## Monotonicity limit of the Rouy–Tourin upwind scheme

### Equation, conventions and premises

A growing film is described by a continuous function $\phi(\mathbf x,t)$ in $d$ dimensions. The film occupies the region $\phi<0$, the gas occupies $\phi>0$, and the surface is the set $\phi=0$. The surface moves toward the gas with normal speed $F\ge 0$, which gives

$$\phi_t+F\,|\nabla\phi|=0. \tag{1}$$

The sign follows from a point $\mathbf x(t)$ that stays on the surface. Where $\nabla\phi\neq0$, the unit normal toward the gas is $\nabla\phi/|\nabla\phi|$, and differentiation of $\phi(\mathbf x(t),t)=0$ gives $\phi_t+\dot{\mathbf x}\cdot\nabla\phi=\phi_t+F|\nabla\phi|=0$.

The derivation uses the following premises.

1. The grid is uniform and periodic, with spacing $h$ in every direction and at least three nodes per direction. A node $i$ has the $2d$ neighbours $i\pm e_k$, $k=1,\dots,d$, all different from $i$.
2. Time is advanced by forward Euler with step $\Delta t$.
3. The nodal speeds $F_i\ge0$ of a step are prescribed data. They are the same for all fields $\phi$ that are compared. Their largest value is $F_{\max}>0$.

With the one-sided slopes

$$D_k^-\phi_i=\frac{\phi_i-\phi_{i-e_k}}{h},\qquad D_k^+\phi_i=\frac{\phi_{i+e_k}-\phi_i}{h},$$

the Rouy–Tourin scheme takes the larger upwind slope in each direction:

$$\phi_i^{n+1}=\phi_i^n-\Delta t\,F_i\left[\sum_{k=1}^d \max\!\left(D_k^-\phi_i^n,\,-D_k^+\phi_i^n,\,0\right)^2\right]^{1/2}. \tag{2}$$

The bracket is a first-order approximation of $|\nabla\phi|$ for twice continuously differentiable $\phi$. Taylor's theorem gives $D_k^\pm\phi=p_k+O(h)$ with $p_k=\partial\phi/\partial x_k$. A maximum changes by no more than the largest change among its arguments, so the maximum in (2) equals $\max(p_k,-p_k,0)+O(h)=|p_k|+O(h)$. The Euclidean norm changes by no more than the norm of the change in its argument, so the square root equals $|\nabla\phi|+O(h)$.

**Definition.** Write (2) as $\phi^{n+1}=S(\phi^n)$. The scheme is monotone if $u_j\le v_j$ at all nodes $j$ implies $S(u)_j\le S(v)_j$ at all nodes $j$.

**Result.** Under premises 1 to 3, the scheme (2) is monotone if and only if

$$\boxed{\;\frac{F_{\max}\,\Delta t}{h}\le\frac{1}{\sqrt d}\;} \tag{3}$$

### Reduction to a function of $d+1$ numbers

Fix a node $i$ and write $s=\phi_i^n$ for its value, $m_k=\min(\phi^n_{i-e_k},\phi^n_{i+e_k})$ for the smaller neighbour value in direction $k$, and $x^+=\max(x,0)$. Since $-D_k^+\phi_i=(\phi_i-\phi_{i+e_k})/h$,

$$h\max(D_k^-\phi_i,-D_k^+\phi_i,0)=\max(s-\phi_{i-e_k},\,s-\phi_{i+e_k},\,0)=(s-m_k)^+ .$$

The last equality holds because subtracting the smaller neighbour value gives the larger difference. Define the undivided differences and the Courant number of the node,

$$A_k=(s-m_k)^+,\qquad \lambda_i=\frac{F_i\Delta t}{h}.$$

The update (2) becomes

$$\phi_i^{n+1}=G(s;m_1,\dots,m_d)=s-\lambda_i\,|A|,\qquad |A|=\Big(\sum_{k=1}^d A_k^2\Big)^{1/2}. \tag{4}$$

Each $m_k$ is a nondecreasing function of the two neighbour values in its direction. The scheme is therefore monotone if $G$ is nondecreasing in each $m_k$ and in $s$ at every node.

### Dependence on the neighbours

Raise one $m_k$ and hold the other arguments fixed. The difference $A_k=(s-m_k)^+$ then falls or stays the same. The norm $|A|$ is a nondecreasing function of each component on the set $A_k\ge0$, so $|A|$ falls or stays the same too. It enters (4) with the factor $-\lambda_i\le0$, hence $G$ rises or stays the same. This part of monotonicity puts no limit on $\Delta t$.

### Dependence on the central value

Raise $s$ to $s+\delta$ with $\delta>0$ and hold all $m_k$ fixed. The new differences are $A_k'=(s+\delta-m_k)^+$. The function $x^+$ is nondecreasing and has slope at most one, so

$$0\le A_k\le A_k'\le A_k+\delta .$$

Let $\mathbf 1$ be the vector with $d$ components equal to one. Monotonicity of the norm on nonnegative vectors, followed by the triangle inequality, gives

$$|A'|\le|A+\delta\mathbf 1|\le|A|+\delta|\mathbf 1|=|A|+\sqrt d\,\delta .$$

Insertion into (4) yields

$$G(s+\delta;m)-G(s;m)=\delta-\lambda_i\left(|A'|-|A|\right)\ge\delta\left(1-\sqrt d\,\lambda_i\right). \tag{5}$$

If (3) holds, then $\lambda_i\le F_{\max}\Delta t/h\le1/\sqrt d$ at every node, and the right side of (5) is nonnegative. Thus $G$ is nondecreasing in $s$. Together with the result for the neighbours, this proves that (3) is sufficient. The proof covers nodes where the active neighbour changes or a difference vanishes, because it uses no derivative of $G$.

### Necessity

Choose a node $i$ where $F_i=F_{\max}$. Let $u$ be zero at all nodes. Let $v$ equal $\delta>0$ at node $i$ and zero at all other nodes. Then $u\le v$ everywhere. All differences vanish for $u$, so $S(u)_i=0$. For $v$ at node $i$, every $m_k$ is zero and every $A_k$ equals $\delta$, so

$$S(v)_i=\delta-\frac{F_{\max}\Delta t}{h}\sqrt d\,\delta
=\delta\left(1-\sqrt d\,\frac{F_{\max}\Delta t}{h}\right). \tag{6}$$

If (3) is violated, this value is negative and $S(v)_i<S(u)_i$, although $u\le v$. The scheme is then not monotone. Condition (3) is therefore necessary as well as sufficient, and the constant $1/\sqrt d$ cannot be enlarged. $\square$

### The limit as a condition on weights

The function $(x^+)^2$ is continuously differentiable. Where $|A|>0$, the function $G$ is therefore differentiable, with

$$\frac{\partial G}{\partial m_k}=\lambda_i\frac{A_k}{|A|},\qquad
\frac{\partial G}{\partial s}=1-\lambda_i\frac{\sum_k A_k}{|A|}. \tag{7}$$

These $d+1$ weights add up to one. The neighbour weights are nonnegative. The central weight is bounded from below through the identity

$$d\sum_k A_k^2-\Big(\sum_k A_k\Big)^2=\frac12\sum_{j,k}(A_j-A_k)^2\ge0,$$

which gives $\sum_kA_k\le\sqrt d\,|A|$, with equality when all $A_k$ are equal. The central weight thus satisfies $\partial G/\partial s\ge1-\sqrt d\,\lambda_i$, in agreement with (5).

If $q$ of the differences are equal and positive and the others vanish, (7) gives the central weight $1-\sqrt q\,\lambda_i$. A front whose normal lies along a grid axis has $q=1$ and a nonnegative central weight up to $\lambda_i=1$. A front whose normal lies along the body diagonal of a three-dimensional grid has $q=3$, and its central weight becomes negative beyond $\lambda_i=1/\sqrt3$. A step chosen from the planar, axis-aligned part of a relief can therefore violate monotonicity at its inclined parts.

### Consequences for the topography

Assume (3) in this section.

**Ordered films stay ordered.** If $u\le v$, the film nodes of $v$, where $v<0$, are also film nodes of $u$. After the step $S(u)\le S(v)$, so this inclusion persists. Repetition extends it to any number of steps that each satisfy (3) with speeds common to both fields.

**Local bounds.** Let $\mu$ be the smallest value of $\phi^n$ on node $i$ and its $2d$ neighbours. Since $G$ is nondecreasing in all its arguments and $G(\mu;\mu,\dots,\mu)=\mu$,

$$\mu\le\phi_i^{n+1}\le\phi_i^n. \tag{8}$$

The upper bound follows from $\lambda_i|A|\ge0$. It shows that a film node remains a film node. The lower bound shows that a gas node whose neighbours are all gas nodes remains a gas node during the step.

**Perturbations do not grow.** Adding a constant $c$ to all nodal values leaves the differences unchanged, so $S(u+c)=S(u)+c$. Set $c=\max_j|u_j-v_j|$. Then $v-c\le u\le v+c$, and monotonicity gives $S(v)-c\le S(u)\le S(v)+c$. Hence

$$\max_j|S(u)_j-S(v)_j|\le\max_j|u_j-v_j|. \tag{9}$$

**Slopes do not grow for uniform speed.** If $F_i$ is the same at all nodes, $S$ commutes with a shift of the field by one node. Applying (9) to a field and its shifted copy shows that the largest difference between neighbouring nodes in each direction does not increase.

### Two variants covered by the same argument

For spacings $h_k$ that differ between directions, the update is $s-F_i\Delta t\,[\sum_k((s-m_k)^+/h_k)^2]^{1/2}$. Raising $s$ by $\delta$ raises component $k$ by at most $\delta/h_k$. The triangle inequality and the single-node peak used for (6) then give the necessary and sufficient condition

$$F_{\max}\Delta t\Big(\sum_{k=1}^d h_k^{-2}\Big)^{1/2}\le1, \tag{10}$$

which reduces to (3) for equal spacings.

A second variant adds the squares of both upwind slopes, $\max(D_k^-\phi,0)^2+\max(-D_k^+\phi,0)^2$, instead of taking the larger one. The norm then has $2d$ components, each of which rises by at most $\delta/h$. At a single-node peak all of them rise by exactly this amount. The limit on the uniform grid becomes $F_{\max}\Delta t/h\le1/\sqrt{2d}$. Taking the larger slope thus permits a monotone step longer by the factor $\sqrt2$.

### Numerical illustration: HfO₂ growth on a three-dimensional grid

Consider a model of conformal, atomic-layer-like growth of HfO₂ with $d=3$ and $h=$ 0.2 nm. Time is counted in cycles, so $t$ is a pure number and $F$ is a length per cycle. The growth of each cycle is spread evenly over the cycle, and the speed has the assumed uniform value $F=F_{\max}=$ 0.1 nm per cycle. The target thickness is $H=$ 5 nm, which takes $H/F=$ 50 cycles.

Condition (3) gives the largest monotone step,

$$\Delta t_{\max}=\frac{h}{\sqrt3\,F},$$

which equals 1.15 cycles. With $N$ equal steps, $\Delta t=H/(NF)$ and the Courant number is $\lambda=F\Delta t/h=H/(Nh)$. Condition (3) therefore requires

$$N\ge\frac{\sqrt3\,H}{h},$$

a bound from which the growth per cycle has cancelled. The right side is 43.3, so the smallest admissible integer is $N=$ 44. The corresponding step is $\Delta t=$ 1.14 cycles, with $\lambda=$ 0.568 below the limit $1/\sqrt3=$ 0.577.

The limit can be checked on a closing spherical pore of radius $R=$ 0.25 nm, centred on a grid node, whose wall grows inward at the same speed $F$. This is a continuum test geometry. Its signed distance is $\phi=R-|\mathbf x|$, positive in the pore and negative in the film. The central node has the value $R$, and its six neighbours have the value $R-h=$ 0.0500 nm. All three differences $A_k$ equal $h$, so (4) gives the new central value

$$\phi_0^{\rm new}=R-\sqrt3\,\lambda h. \tag{11}$$

The pore radius itself decreases from $R$ to $R-F\Delta t=R-\lambda h$. The two choices of step compare as follows.

| Quantity | Monotone step | Step with $\lambda=1$ |
|---|---:|---:|
| Number of steps for the film | 44 | 25 |
| Step length (cycles) | 1.14 | 2 |
| Pore radius after one step (nm) | 0.136 | 0.0500 |
| Central value from (11) (nm) | 0.0532 | −0.0964 |

With $\lambda=1$ the central value is negative, so the scheme declares the node to be film while the pore is still open. The value also lies below all values of the stencil before the step, in violation of (8). With the monotone step the central value stays above the earlier value of its neighbours, and the node remains in the gas.

The Courant number $\lambda$ runs from 0 to 1 in the figure, which shows the pore radius and the central value (11) after one step for fixed $R=$ 0.25 nm and $h=$ 0.2 nm. The central value falls faster than the radius and drops below the earlier value of the neighbours at the limit $\lambda=1/\sqrt3$. Beyond $\lambda=$ 0.722 it is negative, although the pore radius is still positive.

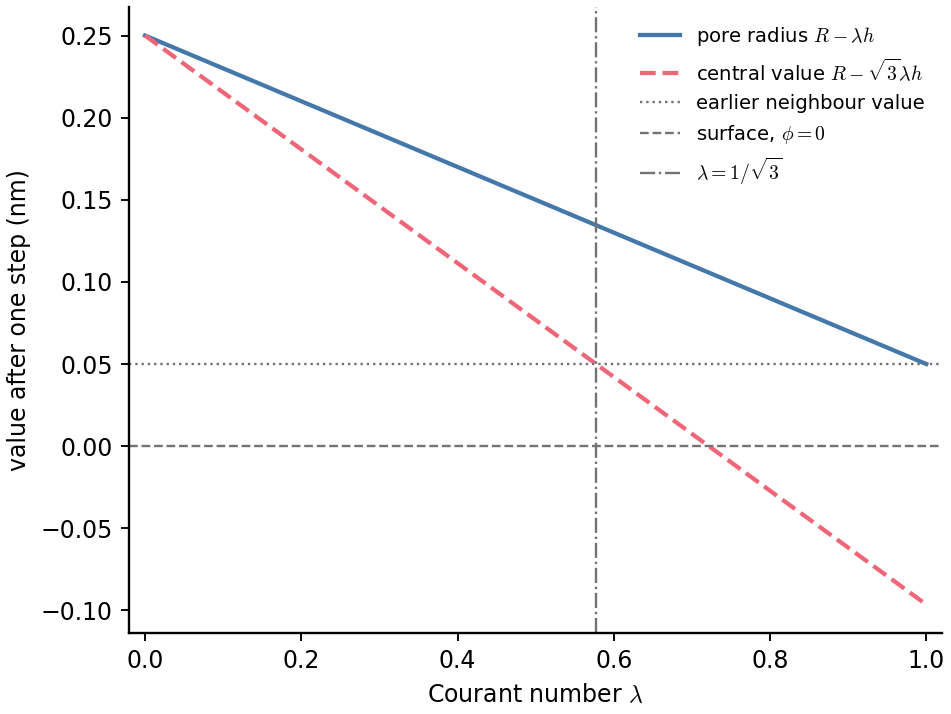

Monotonicity does not make the central value exact. The distance from the centre to the wall after the step is $R-\lambda h$, and (11) falls below it by $(\sqrt3-1)\lambda h$, which is 0.0832 nm for the monotone step. What condition (3) secures is the order of the nodal values: for this model film on the 0.2 nm grid, at least 44 equal steps are needed to secure it.